Dear colleague,

A vacancy in a two-sublattice crystal leaves a level at the site energy of the sublattice that has lost no site. I derive this below, find how far the level lies from the band edge, and apply the result to a vacancy in graphene, where the two site energies are equal and the bands touch.

\section*{Premises and conventions}

The crystal has $N$ cells with periodic boundary conditions. Each cell holds one site of sublattice $A$ and one of sublattice $B$, and each site carries one orbital. The orbitals are orthonormal and the electrons independent. The site energies are $+\Delta$ on $A$ and $-\Delta$ on $B$, with $\Delta\ge 0$, so energies are counted from the mean site energy. Matrix elements between different sites connect $A$ with $B$ and no other pairs. A vacancy is the removal of one orbital; unless I say otherwise, all remaining matrix elements keep their values.

Write a state as a pair $(\phi,\psi)$, with $\phi$ the amplitudes on $A$ and $\psi$ those on $B$. The Hamiltonian is then
\begin{equation}
H=\begin{pmatrix}\Delta & h\\ h^\dagger & -\Delta\end{pmatrix},
\qquad
(h\psi)(\mathbf R)=\sum_{\mathbf d}\tau_{\mathbf d}\,\psi(\mathbf R+\mathbf d),
\label{H}
\end{equation}
where $\mathbf R$ labels cells and $\tau_{\mathbf d}$ is the matrix element between an $A$ site and the $B$ site that lies $\mathbf d$ cells away.

\section*{The perfect crystal}

Let $|\mathbf k\rangle$ be the normalised plane wave with amplitudes $e^{i\mathbf k\cdot\mathbf R}/\sqrt N$. Inserting it in (\ref{H}) gives
\begin{equation}
h|\mathbf k\rangle=h_{\mathbf k}|\mathbf k\rangle,\qquad
h^\dagger|\mathbf k\rangle=h_{\mathbf k}^*|\mathbf k\rangle,\qquad
h_{\mathbf k}=\sum_{\mathbf d}\tau_{\mathbf d}e^{i\mathbf k\cdot\mathbf d}.
\label{hk}
\end{equation}
The second relation follows because the plane waves form an orthonormal basis in which $h$ is diagonal. For each $\mathbf k$ there remains a two-by-two problem for amplitudes $(a,b)$:
\begin{equation}
(\Delta-E)a+h_{\mathbf k}b=0,\qquad h_{\mathbf k}^*a-(\Delta+E)b=0 .
\label{two}
\end{equation}
Its determinant vanishes when $E^2-\Delta^2-|h_{\mathbf k}|^2=0$, hence
\begin{equation}
E_\pm(\mathbf k)=\pm\sqrt{\Delta^2+|h_{\mathbf k}|^2}.
\label{bands}
\end{equation}
Let $h_0$ and $h_M$ be the smallest and largest values of $|h_{\mathbf k}|$. The edges that face each other lie at $\pm\sqrt{\Delta^2+h_0^2}$, and the gap is
\begin{equation}
E_g=2\sqrt{\Delta^2+h_0^2}.
\label{gap}
\end{equation}

The bonding character of the bands also follows from (\ref{two}). The coupling contributes $2\,\mathrm{Re}(a^*h_{\mathbf k}b)=2(E-\Delta)|a|^2$ to the energy. For $h_{\mathbf k}\neq0$ this is negative in the lower band and positive in the upper one. I call the first case bonding and the second antibonding.

\section*{The level left by the vacancy}

Remove the $A$ site of cell $\mathbf R=0$. The matrix $h$ loses the row of that site and becomes a matrix $g$ with $N-1$ rows and $N$ columns. The Hamiltonian of the crystal with the vacancy is
\begin{equation}
H_v=\begin{pmatrix}\Delta & g\\ g^\dagger & -\Delta\end{pmatrix}.
\label{Hv}
\end{equation}
The condition $g\psi=0$ consists of $N-1$ linear equations for $N$ unknowns, so it has a nonzero solution. For such a $\psi$,
\begin{equation}
H_v\begin{pmatrix}0\\ \psi\end{pmatrix}
=\begin{pmatrix}g\psi\\ -\Delta\psi\end{pmatrix}
=-\Delta\begin{pmatrix}0\\ \psi\end{pmatrix}.
\label{level}
\end{equation}
This is the sublattice theorem: taking away an $A$ site leaves a state that lives on $B$ and has the site energy of $B$.

The argument used the number of rows and columns of $g$, not the values of its elements. If the atoms around the vacancy move and thereby change the $A$--$B$ matrix elements, the level therefore stays at $-\Delta$, provided the site energies are unchanged and no $A$--$A$ or $B$--$B$ elements appear.

\section*{All other levels}

To call (\ref{level}) the vacancy level in the gap, we must know that there is no second one. Return to unchanged matrix elements and let $h_0>0$. Take a normalised vector $u$ on the $N-1$ remaining $A$ sites, and let $\tilde u$ be the same vector with a zero added at the removed site. Then $g^\dagger u=h^\dagger\tilde u$, and expansion in plane waves gives
\begin{equation}
\|g^\dagger u\|^2=\sum_{\mathbf k}|h_{\mathbf k}|^2\,|\langle\mathbf k|\tilde u\rangle|^2,
\qquad
h_0^2\le\|g^\dagger u\|^2\le h_M^2 .
\label{bound}
\end{equation}
The Hermitian matrix $gg^\dagger$ has $N-1$ orthonormal eigenvectors $u_j$, with eigenvalues that I write as $s_j^2$, $s_j\ge0$. Since $s_j^2=\|g^\dagger u_j\|^2$, relation (\ref{bound}) yields $h_0\le s_j\le h_M$.

Define $v_j=g^\dagger u_j/s_j$ on $B$. These vectors are orthonormal, because $\langle v_i|v_j\rangle=\langle u_i|gg^\dagger u_j\rangle/(s_is_j)=\delta_{ij}$. They are also orthogonal to every solution of $g\psi=0$, because $\langle\psi|g^\dagger u_j\rangle=\langle g\psi|u_j\rangle=0$. Since $gv_j=s_ju_j$ and $g^\dagger u_j=s_jv_j$, the Hamiltonian maps the plane spanned by $(u_j,0)$ and $(0,v_j)$ onto itself, where it acts as
\begin{equation}
\begin{pmatrix}\Delta & s_j\\ s_j & -\Delta\end{pmatrix},
\qquad E=\pm\sqrt{\Delta^2+s_j^2}.
\label{pairs}
\end{equation}
These are $2(N-1)$ levels. The state (\ref{level}) completes the set of $2N-1$, which equals the number of remaining orbitals. By $s_j\ge h_0$, every level in (\ref{pairs}) lies at or outside the edges of the perfect crystal. The gap therefore contains one level, at $-\Delta$.

If a $B$ site is removed instead, the roles of $A$ and $B$ are exchanged and $\Delta$ changes sign. The level then lies at $+\Delta$ and its state lives on $A$.

\section*{Depth}

The level at $-\Delta$ is measured from the lower edge $-\sqrt{\Delta^2+h_0^2}$, and the level at $+\Delta$ from the upper edge. In both cases the distance is
\begin{equation}
d=\sqrt{\Delta^2+h_0^2}-\Delta
=\frac{h_0^2}{\sqrt{\Delta^2+h_0^2}+\Delta},
\label{depth}
\end{equation}
where the second form requires $\Delta$ and $h_0$ not both zero. With (\ref{gap}), the depth as a fraction of the gap is
\begin{equation}
\frac{d}{E_g}=\frac12\left(1-\frac{2\Delta}{E_g}\right).
\label{fraction}
\end{equation}
The share of the gap that comes from the difference in site energies thus fixes the relative depth. Three cases follow.

\textit{Bonding--antibonding gap.} For $\Delta=0$ and $h_0>0$ the gap is due to the coupling alone. Then $d=h_0=E_g/2$, and the level lies at midgap.

\textit{Ionic gap.} For $\Delta>0$ and $h_0\to0$ the gap tends to $2\Delta$. Equation (\ref{depth}) gives $d\le h_0^2/(2\Delta)$, so the level moves to the band edge.

How does the vacancy level pass from midgap to the band edge between these two cases? The levels for a missing $A$ or $B$ site are plotted with the edges that face each other, against $\Delta$ at fixed $h_0>0$, with all energies in units of $h_0$. Both levels start at midgap for $\Delta=0$; as $\Delta$ grows the gap widens, yet each level draws closer to its own edge.

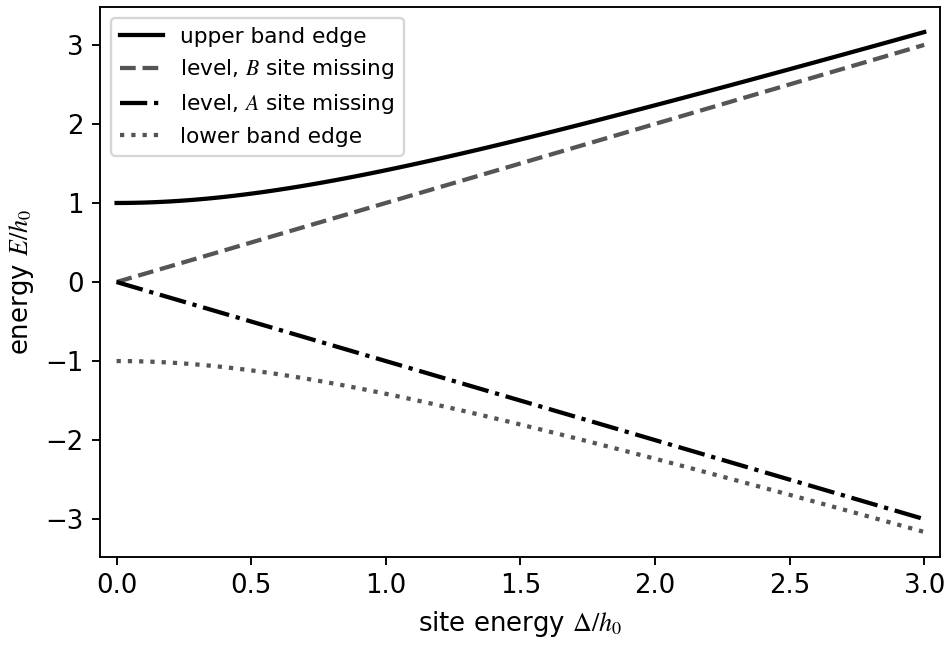

\textit{Antibonding valence maximum.} Now let both bands (\ref{bands}) be filled. The valence maximum is the top of the upper band,
\begin{equation}
E_v=\sqrt{\Delta^2+h_M^2},
\label{Ev}
\end{equation}
which is antibonding for $h_M>0$. The conduction band must then come from further orbitals. I take these to lie above $E_v$, to have no matrix elements with the $A$ and $B$ orbitals, and to be untouched by the vacancy. The sublattice level lies below $E_v$ by
\begin{equation}
E_v-(-\Delta)=\sqrt{\Delta^2+h_M^2}+\Delta
\quad\text{or}\quad
E_v-\Delta=\sqrt{\Delta^2+h_M^2}-\Delta,
\label{anti}
\end{equation}
for a missing $A$ or $B$ site respectively. Since $s_j\le h_M$, the levels (\ref{pairs}) do not exceed $E_v$ either. The vacancy puts no level between the valence maximum and the conduction band. Within these premises, that is defect tolerance.

\section*{Is the state bound to the vacancy?}

An energy in the gap should go with a state that stays near the missing site, and the solution of $g\psi=0$ can be written down to check this. The equation says that $h\psi$ vanishes on every $A$ site except the removed one. With $e_0$ the unit vector on that site, $h\psi=c\,e_0$. For $h_0>0$ the matrix $h$ can be inverted, and with $e_0=N^{-1/2}\sum_{\mathbf k}|\mathbf k\rangle$ we get
\begin{equation}
\psi=\frac{c}{\sqrt N}\sum_{\mathbf k}\frac{1}{h_{\mathbf k}}|\mathbf k\rangle,
\qquad
|c|^2=\frac1S,\qquad
S=\frac1N\sum_{\mathbf k}\frac{1}{|h_{\mathbf k}|^2},
\label{psi}
\end{equation}
where the value of $|c|$ normalises $\psi$.

Let $W$ be the weight of $\psi$ on the $B$ sites that were coupled to the removed site. The component of $h\psi=c\,e_0$ on that site reads $\sum_{\mathbf d}\tau_{\mathbf d}\psi(\mathbf d)=c$. The Cauchy--Schwarz inequality and $S\le1/h_0^2$ then give
\begin{equation}
W\ \ge\ \frac{|c|^2}{\sum_{\mathbf d}|\tau_{\mathbf d}|^2}
\ \ge\ \frac{h_0^2}{\sum_{\mathbf d}|\tau_{\mathbf d}|^2}.
\label{weight}
\end{equation}
For fixed $h_0>0$ and a finite range of coupling this bound does not depend on $N$. A finite part of the state stays next to the vacancy however large the crystal is. When $h_0$ goes to zero the bound goes to zero too, and graphene needs a calculation of its own.

\section*{Graphene}

I keep one $\pi$ orbital per carbon atom and one matrix element $-t$, with $t>0$, between nearest neighbours. Both sublattices hold the same element, so $\Delta=0$. An $A$ atom has one neighbour in its own cell and one in each of two adjacent cells. With $k_1,k_2$ the phases per cell,
\begin{equation}
h_{\mathbf k}=-t\left(1+e^{ik_1}+e^{ik_2}\right),
\label{graphene}
\end{equation}
\begin{equation}
|h_{\mathbf k}|^2=t^2\left[3+2\cos k_1+2\cos k_2+2\cos(k_1-k_2)\right].
\label{square}
\end{equation}
A zero of (\ref{graphene}) needs $\sin k_1=-\sin k_2$ and $\cos k_1+\cos k_2=-1$. The first condition allows $k_2=-k_1$ or $k_2=k_1+\pi$ (modulo $2\pi$). The latter makes the sum of cosines zero, so $k_2=-k_1$ and $\cos k_1=-1/2$. The zeros are $(k_1,k_2)=\pm(2\pi/3,-2\pi/3)$. Hence $h_0=0$ in the infinite sheet, the bands touch at $E=0$, and (\ref{depth}) gives $d=0$: the level lies at the touching point.

To see what kind of state this is, approach the infinite sheet through periodic sheets of $L\times L$ cells, where $k_1$ and $k_2$ are multiples of $2\pi/L$. If $L$ is not divisible by 3, these values miss the zeros. Then $h_0(L)>0$, and the theorem gives one level at $E=0$ at depth $h_0(L)$.

\textit{The depth vanishes.} Write $L=3m\pm1$ and take $k_1=-k_2=2\pi m/L$. This $k_1$ differs from $2\pi/3$ by $2\pi/(3L)$ in magnitude. Since $1+2\cos k_1$ vanishes at $2\pi/3$ and its slope is at most 2 in magnitude,
\begin{equation}
h_0(L)\le t\left|1+2\cos\frac{2\pi m}{L}\right|\le\frac{4\pi t}{3L}.
\label{h0L}
\end{equation}

\textit{The weight next to the vacancy.} The three neighbours have equal amplitudes. To show this, map the allowed $\mathbf k$ one to one onto themselves by $(k_1,k_2)\to(k_2-k_1,-k_1)$. Under this map $1/h_{\mathbf k}$ becomes $e^{ik_1}/h_{\mathbf k}$, and $e^{ik_1}/h_{\mathbf k}$ becomes $e^{ik_2}/h_{\mathbf k}$. The sums over $\mathbf k$ of these three terms are therefore equal, and by (\ref{psi}) they are proportional to the three amplitudes. Each amplitude $\psi_1$ obeys $-3t\psi_1=c$, so
\begin{equation}
W=3|\psi_1|^2=\frac{1}{3t^2S}.
\label{W}
\end{equation}

\textit{This weight vanishes as well.} Measure $\mathbf k$ from the zero $(2\pi/3,-2\pi/3)$ by $\mathbf q$. From $|e^{iq}-1|\le|q|$ follows $|h_{\mathbf k}|\le t(|q_1|+|q_2|)$. The allowed values can be numbered as $q_i=2\pi(n_i+\delta_i)/L$, with $n_i=0,\dots,L-1$ and $|\delta_i|=1/3$. Hence $|q_1|+|q_2|<2\pi(n_1+n_2+1)/L$. For each $n=n_1+n_2+1$ from 1 to $L$ there are $n$ pairs $(n_1,n_2)$. Keeping these terms of the positive sum $S$ gives
\begin{equation}
t^2S\ \ge\ \frac{1}{4\pi^2}\sum_{n=1}^{L}\frac{n}{n^2}
=\frac{1}{4\pi^2}\sum_{n=1}^{L}\frac1n .
\label{harmonic}
\end{equation}
The harmonic sum grows without limit, so $W\to0$ as $L\to\infty$. The zero-energy state loses its hold on the vacancy as the gap closes. This is the difference from a gapped crystal, where (\ref{weight}) keeps $W$ finite.

\section*{Numbers for the graphene model}

Take an assumed $t=3$~eV and a sheet with $L=5$. One atom is missing and 49 remain. The smallest $|h_{\mathbf k}|$ occurs at $k_1=-k_2=4\pi/5$, so the band edges of the perfect sheet lie at $\pm$1.85~eV. The vacancy level lies at zero energy, at a depth of 1.85~eV. Equation (\ref{W}) puts a fraction 0.371 of its weight on the three neighbours of the missing atom. With one electron per remaining atom and two electrons per level, the 24 levels below zero are full, and one electron is left for the vacancy level.

For $L=10$ the fraction on the three neighbours falls to 0.329. For $L=1000$, equation (\ref{h0L}) with $m=333$ puts the band edges within 10.9~meV of the vacancy level. In the infinite sheet both the depth and the fraction are zero: the vacancy level of this model sits where the bands touch, and it is not a bound state.